# Closed determinant for the Pöschl–Teller operator

For a positive integer $l$ and $k>0$,

$$
\frac{\det\left[-\partial_x^2+k^2-l(l+1)\,\mathrm{sech}^2x\right]}{\det\left[-\partial_x^2+k^2\right]}
=\frac{\Gamma(k)\,\Gamma(k+1)}{\Gamma(k-l)\,\Gamma(k+l+1)}
=\prod_{i=1}^{l}\frac{k-i}{k+i}.
\tag{1}
$$

This page proves (1), removes the zero mode that appears when $k$ is one of $1,\dots,l$, and applies the result to the sine-Gordon kink, the quartic double well and the cubic metastable well.

## 1. Premises and conventions

The variable $x$ is dimensionless. Write $U(x)=-l(l+1)\,\mathrm{sech}^2x$. On the interval $(-L,L)$ with Dirichlet conditions, let

- $E_1<E_2<\dots$ be the eigenvalues of $-\partial_x^2+U$,
- $e_n=\left(\tfrac12n\pi/L\right)^2$ be the eigenvalues of $-\partial_x^2$.

The determinant ratio is the product of eigenvalue ratios, paired in ascending order, followed by the limit of the full line:

$$
D_L(k)=\prod_{n=1}^{\infty}\frac{E_n+k^2}{e_n+k^2},\qquad D(k)=\lim_{L\to\infty}D_L(k).
\tag{2}
$$

The product converges. Since $|U|\le l(l+1)$, the min–max principle gives $|E_n-e_n|\le l(l+1)$, so each factor differs from 1 by at most $l(l+1)/(e_n+k^2)$, and these bounds have a finite sum because $e_n$ grows as $n^2$.

At isolated values of $k$ where the limit below is obtained by division by zero, $D$ is defined by continuity.

## 2. From eigenvalues to an initial-value problem

Let $z=k^2$, and let $y(x;z)$ solve

$$
y''=(U+z)\,y,\qquad y(-L)=0,\quad y'(-L)=1.
$$

For $U=0$ the solution is $y_0(x;z)=\sinh[k(x+L)]/k$. The claim, which is the Gel'fand–Yaglom theorem for this problem, is

$$
D_L(k)=\frac{y(L;z)}{y_0(L;z)}.
\tag{3}
$$

The proof compares both sides as functions of complex $z$.

**Zeros.** The number $y(L;z)$ vanishes precisely when $y$ satisfies both Dirichlet conditions, that is, at $z=-E_n$. These zeros are simple. To see this, write $\dot y=\partial y/\partial z$. Differentiating the equation for $y$ gives $\dot y''=(U+z)\dot y+y$, hence

$$
\frac{d}{dx}\left(y\,\dot y'-y'\,\dot y\right)=y^2 .
$$

At $x=-L$ the bracket is zero. At $x=L$ and $z=-E_n$ it equals $-y'(L)\,\dot y(L)$. Therefore $-y'(L)\,\dot y(L)=\int_{-L}^{L}y^2dx>0$, and $\dot y(L)\neq0$.

**Growth.** The solution is entire in $z$, because the differential equation is linear with coefficients entire in $z$ and the initial data do not depend on $z$. It obeys the Volterra equation

$$
y(x)=\frac{\sinh k(x+L)}{k}+\int_{-L}^{x}\frac{\sinh k(x-s)}{k}\,U(s)\,y(s)\,ds .
\tag{4}
$$

For complex $k$ and $a\ge0$ one has $|\sinh(ka)/k|\le a\,e^{|k|a}$. The function $r(x)=|y(x)|e^{-|k|(x+L)}$ thus satisfies

$$
\tfrac12r(x)\le L+L\int_{-L}^{x}|U(s)|\,r(s)\,ds,
$$

and Gronwall's inequality bounds $r$ by a constant independent of $z$. So $|y(L;z)|$ is at most a constant times $e^{2|z|^{1/2}L}$: its order as an entire function is at most $1/2$.

**Factorisation.** Hadamard's theorem fixes an entire function of order below 1 by its zeros, up to a constant. Choose a reference point $z_1>l(l+1)$, for which every $E_n+z_1$ is positive. Then

$$
y(L;z)=y(L;z_1)\prod_{n}\frac{E_n+z}{E_n+z_1},\qquad
y_0(L;z)=y_0(L;z_1)\prod_n\frac{e_n+z}{e_n+z_1}.
$$

Division gives $y(L;z)/y_0(L;z)=C\,D_L(k)$ with $C$ independent of $z$.

**The constant.** Let $z\to+\infty$. The deviations of the factors in (2) from 1 are bounded by $l(l+1)/(e_n+z)$, whose sum over $n$ tends to zero, so $D_L\to1$. For the left side, put $g=y/y_0$ in (4):

$$
g(x)=1+\int_{-L}^{x}\kappa(x,s)\,U(s)\,g(s)\,ds,
$$

$$
\kappa(x,s)=\frac{\sinh k(x-s)\,\sinh k(s+L)}{k\,\sinh k(x+L)}
=\frac{1}{k\left[\coth k(x-s)+\coth k(s+L)\right]} .
$$

Both hyperbolic cotangents are at least 1, so $0\le\kappa\le1/(2k)$. With $\int|U|dx\le2l(l+1)$, Gronwall's inequality gives

$$
|g(L)-1|\le e^{\,l(l+1)/k}-1\;\longrightarrow\;0 .
$$

Both sides tend to 1, hence $C=1$, and (3) is proved.

## 3. The solution that decays on the left

Now take $k>0$ and solve $f''=(k^2+U)f$ with $f\to e^{kx}$ as $x\to-\infty$. Use

$$
\xi=\frac{1}{1+e^{-2x}},\qquad \frac{d\xi}{dx}=2\xi(1-\xi),\qquad \mathrm{sech}^2x=4\xi(1-\xi),
$$

and write $f(x)=e^{kx}w(\xi)$. The equation for $f$ becomes

$$
\frac{d^2w}{dx^2}+2k\frac{dw}{dx}+4l(l+1)\,\xi(1-\xi)\,w=0 .
$$

With primes on $w$ denoting derivatives with respect to $\xi$,

$$
\frac{dw}{dx}=2\xi(1-\xi)w',\qquad
\frac{d^2w}{dx^2}=4\xi(1-\xi)\left[\xi(1-\xi)w''+(1-2\xi)w'\right].
$$

Dividing by $4\xi(1-\xi)$ leaves

$$
\xi(1-\xi)w''+\left(k+1-2\xi\right)w'+l(l+1)w=0 .
$$

This is the hypergeometric equation $\xi(1-\xi)w''+[c-(a+b+1)\xi]w'-ab\,w=0$ with

$$
a=-l,\qquad b=l+1,\qquad c=k+1 .
$$

The solution regular at $\xi=0$ with $w(0)=1$ is

$$
w(\xi)={}_2F_1(-l,\,l+1;\,k+1;\,\xi)=\sum_{n=0}^{l}\frac{(-l)_n(l+1)_n}{(k+1)_n\,n!}\,\xi^n ,
\tag{5}
$$

where $(a)_n=a(a+1)\cdots(a+n-1)$ and $(a)_0=1$. The sum ends at $n=l$ because $(-l)_n=0$ for $n>l$. So $w$ is a polynomial.

As $x\to+\infty$, $\xi\to1$ and $f(x)\to A(k)e^{kx}$ in the sense that $f(x)e^{-kx}\to A(k)=w(1)$. The Chu–Vandermonde identity ${}_2F_1(-l,b;c;1)=(c-b)_l/(c)_l$ gives

$$
A(k)=\frac{(k-l)_l}{(k+1)_l}
=\frac{(k-l)(k-l+1)\cdots(k-1)}{(k+1)(k+2)\cdots(k+l)}
=\frac{\Gamma(k)\,\Gamma(k+1)}{\Gamma(k-l)\,\Gamma(k+l+1)} .
\tag{6}
$$

At $k=1,\dots,l$ the factor $1/\Gamma(k-l)$ is read as zero.

## 4. The limit of the full line

It remains to show $D=A$. Since $U$ is even, $g(x)=f(-x)$ is a second solution; here $g$ no longer denotes the quotient of Section 2. The Wronskian $W=f'g-fg'$ is constant in $x$. As $x\to+\infty$,

$$
f\sim A e^{kx},\quad f'-kf\to \text{a term of order } e^{kx}(1-\xi),\quad g\sim e^{-kx},\quad g'\sim-ke^{-kx}.
$$

The correction to $f'$ contributes nothing to $W$ in the limit, because $1-\xi\to0$. Therefore $W=Ak+Ak=2Ak$.

For $A\ne0$ the solution with the initial data of Section 2 is

$$
y(x)=\frac{f(x)\,g(-L)-g(x)\,f(-L)}{2Ak}.
$$

It vanishes at $x=-L$, and its slope there is $W/(2Ak)=1$. Since $g(-L)=f(L)$ and $g(L)=f(-L)$, equation (3) becomes

$$
D_L(k)=\frac{f(L)^2-f(-L)^2}{2\sinh(2Lk)\,A} .
\tag{7}
$$

For $L\to\infty$, $f(L)^2e^{-2Lk}\to A^2$ and $f(-L)^2\to0$, while $2\sinh(2Lk)\,e^{-2Lk}\to1$. Hence $D_L\to A^2/A=A$. Continuity supplies the value zero at $k=1,\dots,l$. Together with (6) this proves (1).

**Bound states.** A square-integrable eigenfunction of $-\partial_x^2+U$ with eigenvalue $-k^2$ must decay on the left, so it is a multiple of $f$. It must also decay on the right, which requires $A(k)=0$. Conversely, if $A(k)=0$, the polynomial $w$ has a factor $1-\xi$, so $fe^{-kx}$ falls at least as fast as $e^{-2x}$; and since $W=0$, $f$ is proportional to $g$, which decays as $e^{-kx}$. The bound-state eigenvalues are therefore $-i^2$ with $i=1,\dots,l$.

## 5. Removing a zero mode

Let $\tau$ be imaginary time and $\omega>0$ the frequency at the bottom of a well. Consider

$$
H=-\partial_\tau^2+\omega^2-\sigma^2l(l+1)\,\mathrm{sech}^2(\sigma\tau),\qquad H_0=-\partial_\tau^2+\omega^2 .
$$

With $x=\sigma\tau$, both operators acquire a common factor $\sigma^2$. It cancels in each paired ratio in (2), so the determinant ratio is $D(\omega/\sigma)$.

By Section 4 the bound-state eigenvalues of $H$ are $\omega^2-i^2\sigma^2$. A zero mode exists when $\omega/\sigma=j$ with $j$ one of $1,\dots,l$. Then

$$
\lambda_i=\omega^2\left(1-\frac{i^2}{j^2}\right),\qquad i=1,\dots,l,
\tag{8}
$$

and $l-j$ of these eigenvalues are negative.

To remove the zero mode, add the same $\mu>0$ to both operators, take the full-line limit, divide by the eigenvalue $\mu$ of the shifted zero mode, and let $\mu\to0$:

$$
\frac{\det{}'H}{\det H_0}=\lim_{\mu\to0}\frac{1}{\mu}\,\frac{\det(H+\mu)}{\det(H_0+\mu)}
=\lim_{\mu\to0}\frac{D(k_\mu)}{\mu},\qquad k_\mu=\frac{j\sqrt{\omega^2+\mu}}{\omega}.
$$

The prime means that the zero eigenvalue is omitted. Since $D(j)=0$ and $dk_\mu/d\mu=j/(2\omega^2)$ at $\mu=0$, the limit is $jD'(j)/(2\omega^2)$. Differentiating the product in (1) at its zero leaves

$$
D'(j)=\frac{\prod_{i\ne j}(j-i)}{\prod_{i=1}^{l}(j+i)}
=(-1)^{l-j}\,\frac{(j-1)!\,(l-j)!\,j!}{(l+j)!} .
$$

Here the factors with $i<j$ give $(j-1)!$, those with $i>j$ give $(-1)^{l-j}(l-j)!$, and the denominator is $(l+j)!/j!$. Thus

$$
\boxed{\;\frac{\det{}'H}{\det H_0}=(-1)^{l-j}\,\frac{(j!)^2\,(l-j)!}{2\,\omega^2\,(l+j)!}\;}
\tag{9}
$$

The sign agrees with the number of negative eigenvalues in (8). The dimension is that of one inverse eigenvalue, since one eigenvalue has been removed.

## 6. Three classical paths

For a particle of mass $m$ in a potential $V(q)$, the Euclidean action is $S=\int[\tfrac12m\dot q^2+V(q)]\,d\tau$. The fluctuation operator about a classical path, after division by $m$, is $H=-\partial_\tau^2+V''(q)/m$. Each path below has zero Euclidean energy, $\tfrac12m\dot q^2=V(q)$.

**Sine-Gordon kink.** Take $V=m\omega^2(1-\cos\beta q)/\beta^2$. The kink is $\beta q=4\arctan e^{\omega\tau}$. It satisfies $\sin(\beta q/2)=\mathrm{sech}\,\omega\tau$, so $V''/m=\omega^2\cos\beta q=\omega^2(1-2\,\mathrm{sech}^2\omega\tau)$. This is $l=1$, $j=1$:

$$
\frac{\det{}'H}{\det H_0}=\frac{1}{4\omega^2}.
$$

**Quartic double well.** Take $V=m\omega^2(q^2-a^2)^2/(8a^2)$, for which $V''(\pm a)=m\omega^2$. The kink is $q=a\tanh(\omega\tau/2)$, and

$$
\frac{V''}{m}=\frac{\omega^2}{2}\left(\frac{3q^2}{a^2}-1\right)=\omega^2-\frac{3\omega^2}{2}\,\mathrm{sech}^2\frac{\omega\tau}{2}.
$$

With $\sigma=\omega/2$ this is $l=2$, $j=2$:

$$
\frac{\det{}'H}{\det H_0}=\frac{1}{12\,\omega^2}.
$$

**Cubic metastable well.** Take

$$
V=\tfrac12m\omega^2q^2\left(1-\frac{q}{q_0}\right),\qquad q_0>0 .
$$

The barrier top lies at $q=2q_0/3$, with height $V_0=\tfrac{2}{27}m\omega^2q_0^2$. The bounce leaves $q=0$, turns at $q_0$ and returns:

$$
q_b(\tau)=q_0\,\mathrm{sech}^2\frac{\omega\tau}{2},\qquad
\dot q_b=-\omega q_0\,\mathrm{sech}^2\frac{\omega\tau}{2}\tanh\frac{\omega\tau}{2}.
$$

Squaring the velocity confirms $\tfrac12m\dot q_b^2=\tfrac12m\omega^2q_b^2(1-q_b/q_0)=V(q_b)$. The fluctuation operator is

$$
H=-\partial_\tau^2+\omega^2\left(1-3\,\mathrm{sech}^2\frac{\omega\tau}{2}\right).
$$

With $\sigma=\omega/2$ this is $l=3$, $j=2$. Equation (8) gives the three bound-state eigenvalues

$$
-\tfrac54\omega^2,\qquad 0,\qquad \tfrac34\omega^2,
$$

and (9) gives

$$
\frac{\det{}'H}{\det H_0}=-\frac{1}{60\,\omega^2}.
\tag{10}
$$

The zero mode is proportional to $\dot q_b$. The negative mode is proportional to $\mathrm{sech}^3(\omega\tau/2)$.

Equation (8), applied to the cubic bounce with $l=3$ and $j=2$, places three bound-state eigenvalues in the well $V''(q_b)/m$ of the fluctuation operator; the well and the eigenvalues are plotted in units of $\omega^2$ against $\omega\tau$. One level lies below zero, which gives (10) its minus sign, one lies at zero and is the mode removed from the determinant, and the third lies between zero and the value $\omega^2$ that the curve approaches on both sides.

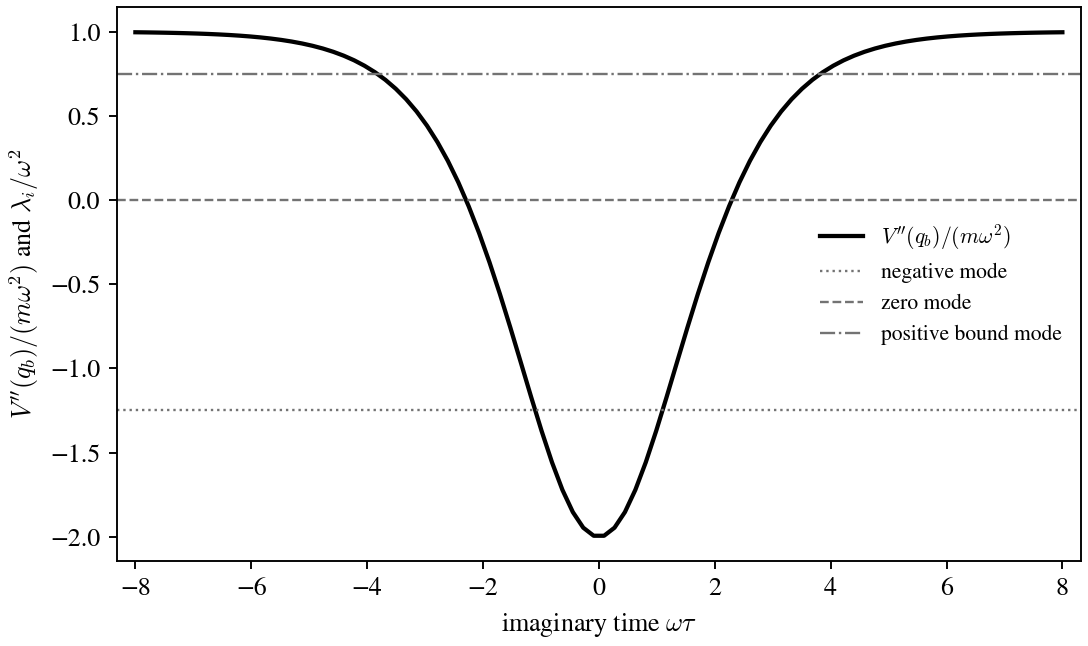

## 7. The decay rate of the cubic well

The premises here are one undamped coordinate, the zero-temperature limit, quadratic fluctuations about the bounce, and independent bounces. The Callan–Coleman prescription is used for the negative mode.

Expand the fluctuation in normalised modes with coefficients $c_n$ and measure $dc_n\sqrt{m/(2\pi\hbar)}$. A mode with eigenvalue $\lambda_n>0$ contributes

$$
\int_{-\infty}^{\infty}dc_n\sqrt{\frac{m}{2\pi\hbar}}\;e^{-m\lambda_nc_n^2/(2\hbar)}=\lambda_n^{-1/2}.
$$

The zero mode is a shift of the bounce centre $\tau_0$. Its normalised function is $\dot q_b/\|\dot q_b\|$, with $\|\dot q_b\|^2=\int\dot q_b^2d\tau$, so $|dc_0|=\|\dot q_b\|\,d\tau_0$. At zero Euclidean energy the bounce action is $B=\int m\dot q_b^2\,d\tau$. The zero mode therefore contributes $\sqrt{B/(2\pi\hbar)}\,d\tau_0$.

The prescription assigns the negative mode the factor $\tfrac{i}{2}|\lambda|^{-1/2}$, with the sign of $i$ chosen for a decaying state. Over a long imaginary time $T$, one bounce then multiplies the well's amplitude by $iT\Gamma/2$, where

$$
\Gamma=\sqrt{\frac{B}{2\pi\hbar}}\;\left|\frac{\det{}'H}{\det H_0}\right|^{-1/2}e^{-B/\hbar}.
$$

Summing independent bounces exponentiates this factor to $e^{iT\Gamma/2}$. Comparison with $e^{-ET/\hbar}$ gives $\mathrm{Im}\,E=-\hbar\Gamma/2$, so $\Gamma$ is the decay rate of the probability.

The action follows with $x=\omega\tau/2$ and then $t=\tanh x$:

$$
B=2\omega mq_0^2\int_{-\infty}^{\infty}\mathrm{sech}^4x\,\tanh^2x\,dx
=2\omega mq_0^2\int_{-1}^{1}(1-t^2)t^2\,dt
=\frac{8}{15}m\omega q_0^2=\frac{36\,V_0}{5\,\omega}.
$$

With (10), the rate is

$$
\Gamma=\omega\sqrt{60}\,\sqrt{\frac{B}{2\pi\hbar}}\;e^{-B/\hbar}.
\tag{11}
$$

## 8. Numerical illustration: a hydrogen defect in a model gate oxide

Let a hydrogen atom of mass 1.008 amu occupy a defect site in a model gate oxide, described by one undamped coordinate in the cubic well. The assumed well quantum is $\hbar\omega=$ 100 meV, and the assumed barrier height is $V_0=$ 0.5 eV. The results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Well frequency | $\omega$ | 1.52 × 10¹⁴ s⁻¹ |
| Turning point | $q_0=\sqrt{27V_0/(2\omega^2m)}$ | 0.167 nm |
| Negative eigenvalue | $-\tfrac54\omega^2$ | −2.89 × 10²⁸ s⁻² |
| Determinant ratio | $-1/(60\omega^2)$ | −7.22 × 10⁻³¹ s² |
| Bounce exponent | $B/\hbar=36V_0/(5\hbar\omega)$ | 36 |
| Prefactor | $\omega\sqrt{60}\sqrt{B/(2\pi\hbar)}$ | 2.82 × 10¹⁵ s⁻¹ |

Equation (11) then gives a decay rate $\Gamma=$ 0.653 s⁻¹, corresponding to a mean lifetime $1/\Gamma=$ 1.53 s.